# Mean life of a satellite chip under heavy-ion upsets and dielectric wear-out

## Problem

A model satellite chip has a memory protected by an error-correcting code. Its life ends at the first of two events: an ion-induced upset that the code cannot correct, or the first breakdown of the gate dielectric. The following premises hold.

1. The chip operates continuously from $t=0$, under constant conditions and without repair.
2. Upset events in the memory form a Poisson process with constant rate $\Phi\sigma$. Here $\Phi$ is the flux of upsetting ions and $\sigma$ is the event cross-section of the whole memory. One ion strike that flips one or more bits counts as one event.
3. Each event is uncorrectable, and therefore fatal, with probability $p$, independently of all other events. A corrected event leaves no trace.
4. A dielectric area $A_0$ has a Weibull breakdown time of shape 2 and scale $\eta_0$, so that it survives to time $t$ with probability $\exp[-(t/\eta_0)^2]$. Disjoint areas break down independently, and equal areas have equal survival laws.
5. Upsets and breakdown are independent of each other.

The data are conditions of the exercise ("given") or parameters of the model ("assumed").

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Flux of upsetting ions | $\Phi$ | 2 × 10⁻⁵ cm$^{-2}$ s$^{-1}$ | given |
| Event cross-section of the memory | $\sigma$ | 0.1 cm$^2$ | assumed |
| Probability that an event is uncorrectable | $p$ | 0.001 | assumed |
| Reference dielectric area | $A_0$ | 10⁻⁴ cm$^2$ | given |
| Weibull scale of the reference area | $\eta_0$ | 2 × 10¹⁰ s | assumed |
| Dielectric area of the chip | $A$ | 0.1 cm$^2$ | given |
| Required mean life | $M_*$ | 4 × 10⁸ s | given |

One year is taken as 31557600 s.

Find:

- **(a)** the mean life $M$ of the chip, and the mean life under each mechanism alone;
- **(b)** the probability that a fatal upset, and not breakdown, ends the life;
- **(c)** the largest $p$ that meets $M_*$ with the dielectric unchanged;
- **(d)** the largest dielectric area that meets $M_*$ with the code unchanged;
- **(e)** the relative change of $M$ per small relative change of $p$ and of $A$.

## Results

Let $\lambda$ be the fatal soft-error rate and $\eta$ the Weibull scale of the whole chip:

$$\lambda=p\,\Phi\,\sigma,\qquad \eta=\eta_0\sqrt{\frac{A_0}{A}} .$$

The mean life, or mean time to failure, is

$$\boxed{M=\frac{\sqrt{\pi}\,\eta}{2}\,\exp\!\left(\frac{\lambda^2\eta^2}{4}\right)\operatorname{erfc}\!\left(\frac{\lambda\eta}{2}\right)}$$

with the convention $\operatorname{erfc}(z)=(2/\sqrt{\pi})\int_z^\infty e^{-u^2}\,du$. The probability that a fatal upset ends the life is $\lambda M$.

With $\theta=\sqrt{\pi}\,\eta/2$, the mean life under wear-out alone, the formula obeys for every $\lambda>0$

$$\frac{\theta}{1+\lambda\theta}<M<\min\!\left(\theta,\frac1\lambda\right).$$

It therefore interpolates between wear-out-limited life, $M/\theta\to1$ as $\lambda\eta\to0$, and soft-error-limited life, $\lambda M\to1$ as $\lambda\eta\to\infty$.

For the model chip:

| Part | Quantity | Value |
|---|---|---|
| (a) | Mean life $M$ | 3.10 × 10⁸ s, or 9.83 years |
| (a) | Wear-out alone, $\theta$ | 5.60 × 10⁸ s, or 17.8 years |
| (a) | Fatal upsets alone, $1/\lambda$ | 5.00 × 10⁸ s, or 15.8 years |
| (b) | Probability of death by upset | 0.621 |
| (c) | Largest $p$ for $M_*$ | 5.24 × 10⁻⁴ |
| (d) | Largest area for $M_*$ | 0.0290 cm$^2$ |
| (e) | $\partial\ln M/\partial\ln p$ | −0.489 |
| (e) | $\partial\ln M/\partial\ln A$ | −0.255 |

## Solution

### The fatal soft-error rate

In a time $t$ the number of upset events is Poisson distributed with mean $\mu=\Phi\sigma t$. If $k$ events occur, none of them is fatal with probability $(1-p)^k$. The probability of no fatal event up to $t$ is therefore

$$\sum_{k=0}^{\infty}e^{-\mu}\frac{\mu^k}{k!}(1-p)^k=e^{-\mu}e^{\mu(1-p)}=e^{-p\mu}=e^{-\lambda t},\qquad \lambda=p\,\Phi\,\sigma .$$

The code thus enters the life budget through the factor $p$. With the data,

$\lambda$ = (0.001) (2 × 10⁻⁵ cm$^{-2}$ s$^{-1}$) (0.1 cm$^2$) = 2.00 × 10⁻⁹ s$^{-1}$.

This equals 0.0631 fatal events per year. The total event rate, including corrected events, is $\Phi\sigma$ = 2.00 × 10⁻⁶ s$^{-1}$.

### The Weibull scale of the chip

Let $S_A(t)$ be the probability that an area $A$ has not broken down by time $t$. Independence of disjoint areas makes $-\ln S_A$ additive in area. Equal areas contribute equally, and the sum cannot decrease when area is added. Hence $-\ln S_A$ is proportional to $A$, and the law of the reference area fixes the constant:

$$S_A(t)=\exp\!\left[-\frac{A}{A_0}\left(\frac{t}{\eta_0}\right)^2\right]=\exp\!\left[-\left(\frac{t}{\eta}\right)^2\right],\qquad \eta=\eta_0\sqrt{\frac{A_0}{A}} .$$

The shape stays 2, while the scale falls as the inverse square root of the area. The area ratio is $A/A_0$ = 1000, so

$\eta$ = (2 × 10¹⁰ s) / $\sqrt{A/A_0}$ = 6.32 × 10⁸ s = 20.0 years.

### The combined survival law

The chip is alive at $t$ if neither mechanism has acted. By independence the two survival probabilities multiply:

$$S(t)=\exp\!\left(-\lambda t-\frac{t^2}{\eta^2}\right).$$

The hazard rate, which is the failure probability per unit time of a chip still alive, is

$$-\frac{d\ln S}{dt}=\lambda+\frac{2t}{\eta^2}.$$

The first term is the constant soft-error part. The second is the wear-out part, which grows linearly with age. Both have the unit s$^{-1}$. They are equal at the age $t=\lambda\eta^2/2$, which is 4.00 × 10⁸ s, or 12.7 years, for the model chip.

### The mean life

Let $T$ be the life. It can be written as $T=\int_0^\infty \mathbf 1(t<T)\,dt$, where $\mathbf 1$ is 1 if its condition holds and 0 otherwise. The integrand is non-negative, so the mean may be taken under the integral:

$$M=\int_0^\infty S(t)\,dt=\int_0^\infty \exp\!\left(-\lambda t-\frac{t^2}{\eta^2}\right)dt .$$

Completing the square in the exponent gives

$$\lambda t+\frac{t^2}{\eta^2}=\left(\frac t\eta+\frac{\lambda\eta}{2}\right)^2-\frac{\lambda^2\eta^2}{4}.$$

Set $u=t/\eta+z$ with the dimensionless number $z=\lambda\eta/2$. Then $dt=\eta\,du$, and the lower limit $t=0$ becomes $u=z$:

$$M=\eta\,e^{z^2}\int_z^\infty e^{-u^2}\,du=\frac{\sqrt{\pi}\,\eta}{2}\,e^{z^2}\operatorname{erfc}(z).$$

This is the boxed formula. The factor $\eta$ carries the unit of time; the other factors are pure numbers.

### Part (a): numbers

The dimensionless argument is

$z$ = (2.00 × 10⁻⁹ s$^{-1}$) (6.32 × 10⁸ s) / 2 = 0.632.

The two functions of it are $e^{z^2}$ = 1.49 and $\operatorname{erfc}(z)$ = 0.371. Setting $\lambda=0$ in the formula gives the mean life under wear-out alone:

$\theta=\sqrt{\pi}\,\eta/2$ = 5.60 × 10⁸ s.

Hence

$M$ = (5.60 × 10⁸ s) (1.49) (0.371) = 3.10 × 10⁸ s = 9.83 years.

Under fatal upsets alone, $S=e^{-\lambda t}$ and the mean life is $1/\lambda$ = 5.00 × 10⁸ s. The combined mean life is shorter than either single-mechanism value.

### Part (b): which mechanism ends the life

A fatal upset ends the life between $t$ and $t+dt$ with probability $\lambda S(t)\,dt$, because the chip must be alive at $t$. Integration over all ages gives

$$P_{\text{upset}}=\int_0^\infty\lambda S(t)\,dt=\lambda M,\qquad P_{\text{wear}}=\int_0^\infty\frac{2t}{\eta^2}S(t)\,dt=1-\lambda M .$$

The two probabilities add to 1 because the integral of the hazard rate times $S$ is $S(0)-S(\infty)=1$. With the data,

$P_{\text{upset}}$ = (2.00 × 10⁻⁹ s$^{-1}$) (3.10 × 10⁸ s) = 0.621, and $P_{\text{wear}}$ = 0.379.

### Proof of the bounds and limits

For $t>0$ and $\lambda>0$, $S(t)$ is smaller than $e^{-t^2/\eta^2}$ and smaller than $e^{-\lambda t}$. Integrating these inequalities gives $M<\theta$ and $M<1/\lambda$.

For the lower bound, define $J=\int_0^\infty tS(t)\,dt$. Differentiating $M$ with respect to $\lambda$ at fixed $\eta$ gives $dM/d\lambda=-J$. For positive ages $t$ and $v$, $(t+v)^2>t^2+v^2$, so $S(t)S(v)>S(t+v)$. Therefore

$$M^2=\int_0^\infty\!\!\int_0^\infty S(t)S(v)\,dt\,dv>\int_0^\infty\!\!\int_0^\infty S(t+v)\,dt\,dv=\int_0^\infty s\,S(s)\,ds=J .$$

The single integral follows with $s=t+v$: at fixed $s$, the age $t$ runs from 0 to $s$. Consequently

$$\frac{d}{d\lambda}\frac1M=\frac{J}{M^2}<1 .$$

Integration from 0 to $\lambda$, with $M=\theta$ at $\lambda=0$, gives $1/M<\lambda+1/\theta$, which is the stated lower bound.

The limits follow by enclosure. Division of the bounds by $\theta$ gives $1/(1+\lambda\theta)<M/\theta<1$, so $M/\theta\to1$ when $\lambda\theta\to0$. Multiplication by $\lambda$ gives $\lambda\theta/(1+\lambda\theta)<\lambda M<1$, so $\lambda M\to1$ when $\lambda\theta\to\infty$. Since $\lambda\theta=\sqrt{\pi}\,\lambda\eta/2$, these are the limits of small and large $\lambda\eta$.

The lower bound is also the result of adding the reciprocals of the two separate mean lives. That sum treats wear-out as a constant hazard $1/\theta$. For the model chip it gives 2.64 × 10⁸ s, which is 14.8 percent below $M$.

The mean life $M$ is plotted against $p$ together with its bounds, at the fixed event rate $\Phi\sigma$ = 2.00 × 10⁻⁶ s$^{-1}$ and the fixed Weibull scale $\eta$ = 6.32 × 10⁸ s. It approaches $\theta$ at small $p$ and $1/\lambda$ at large $p$. The model chip lies in the crossover between these limits, where $M$ stands visibly above the lower bound.

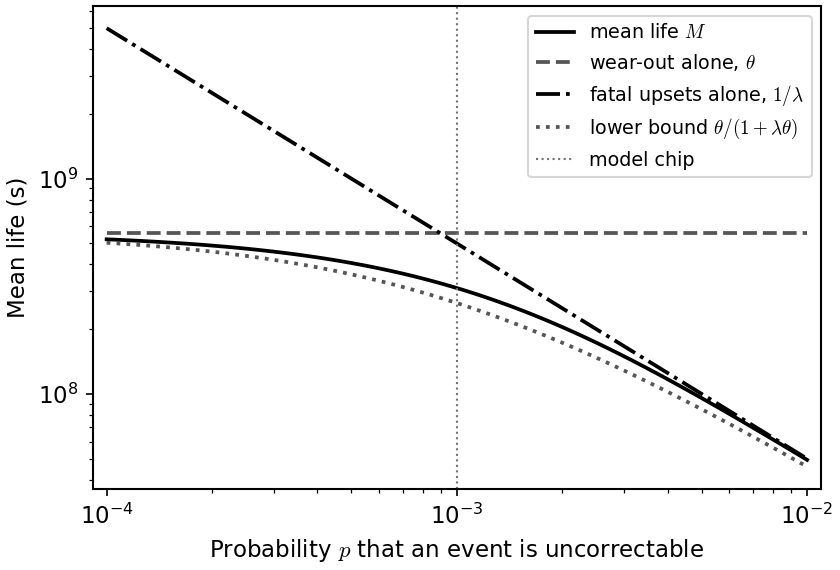

### Part (c): budget for the error-correcting code

The dielectric, and with it $\eta$ and $\theta$, stays fixed. The required mean life leads to

$$e^{z^2}\operatorname{erfc}(z)=\frac{M_*}{\theta},\qquad p_*=\frac{2z}{\eta\,\Phi\,\sigma}.$$

The left side equals $M/\theta$. At fixed $\eta$ it falls strictly from 1 towards 0 as $\lambda$ grows, because $S(t)$ falls at each $t>0$ and $M<1/\lambda$. A positive solution therefore exists precisely when $M_*<\theta$, and it is unique. Here $M_*/\theta$ = 0.714, and the numerical root is $z$ = 0.331. Thus

$\lambda_*$ = 2 (0.331) / (6.32 × 10⁸ s) = 1.05 × 10⁻⁹ s$^{-1}$,

$p_*$ = (1.05 × 10⁻⁹ s$^{-1}$) / (2.00 × 10⁻⁶ s$^{-1}$) = 5.24 × 10⁻⁴.

The uncorrectable fraction must fall by a factor of 1.91. If $M_*$ were equal to or larger than $\theta$, no positive $p$ would meet it.

### Part (d): budget for the dielectric

Now $\lambda$ stays fixed. Multiplying the mean-life formula by $\lambda$ and using $\lambda\eta=2z$ gives

$$\sqrt{\pi}\,z\,e^{z^2}\operatorname{erfc}(z)=\lambda M_*,\qquad \eta_*=\frac{2z}{\lambda},\qquad A_*=A_0\left(\frac{\eta_0}{\eta_*}\right)^2 .$$

At fixed $\lambda$, $S(t)$ rises with $\eta$ at each $t>0$, so the left side rises strictly with $z$. By the bounds it runs from 0 to 1. A solution exists precisely when $M_*<1/\lambda$, and it is unique. Here $\lambda M_*$ = 0.800, and the numerical root is $z$ = 1.18. Thus

$\eta_*$ = 2 (1.18) / (2.00 × 10⁻⁹ s$^{-1}$) = 1.18 × 10⁹ s,

$A_*$ = (10⁻⁴ cm$^2$) [(2 × 10¹⁰ s) / (1.18 × 10⁹ s)]$^2$ = 0.0290 cm$^2$.

The dielectric area must fall by a factor of 3.45. This is a larger factor than the one needed for $p$ in part (c).

### Part (e): sensitivities

The identity for $P_{\text{wear}}$ gives $J=(\eta^2/2)(1-\lambda M)$. Since $dM/d\lambda=-J$ and $\lambda$ is proportional to $p$,

$$\frac{\partial\ln M}{\partial\ln p}=\frac{\partial\ln M}{\partial\ln\lambda}=-\frac{\lambda\eta^2}{2M}\,(1-\lambda M).$$

The ratio $M/\eta$ depends on $\lambda$ and $\eta$ through the product $\lambda\eta$ alone. Hence $\partial\ln M/\partial\ln\eta=1+\partial\ln M/\partial\ln\lambda$. With $\eta$ proportional to $A^{-1/2}$,

$$\frac{\partial\ln M}{\partial\ln A}=-\frac12\left(1+\frac{\partial\ln M}{\partial\ln\lambda}\right).$$

The units cancel in $\lambda\eta^2/M$, which is s$^{-1}$ s$^2$ / s. The values are −0.489 for $p$ and −0.255 for $A$. To first order, a cut of 1 percent in $p$ lengthens the mean life by 0.489 percent, and a cut of 1 percent in $A$ lengthens it by 0.255 percent. At the initial design, an equal small relative cut therefore gains more mean life when it is made in the uncorrectable fraction than when it is made in the dielectric area.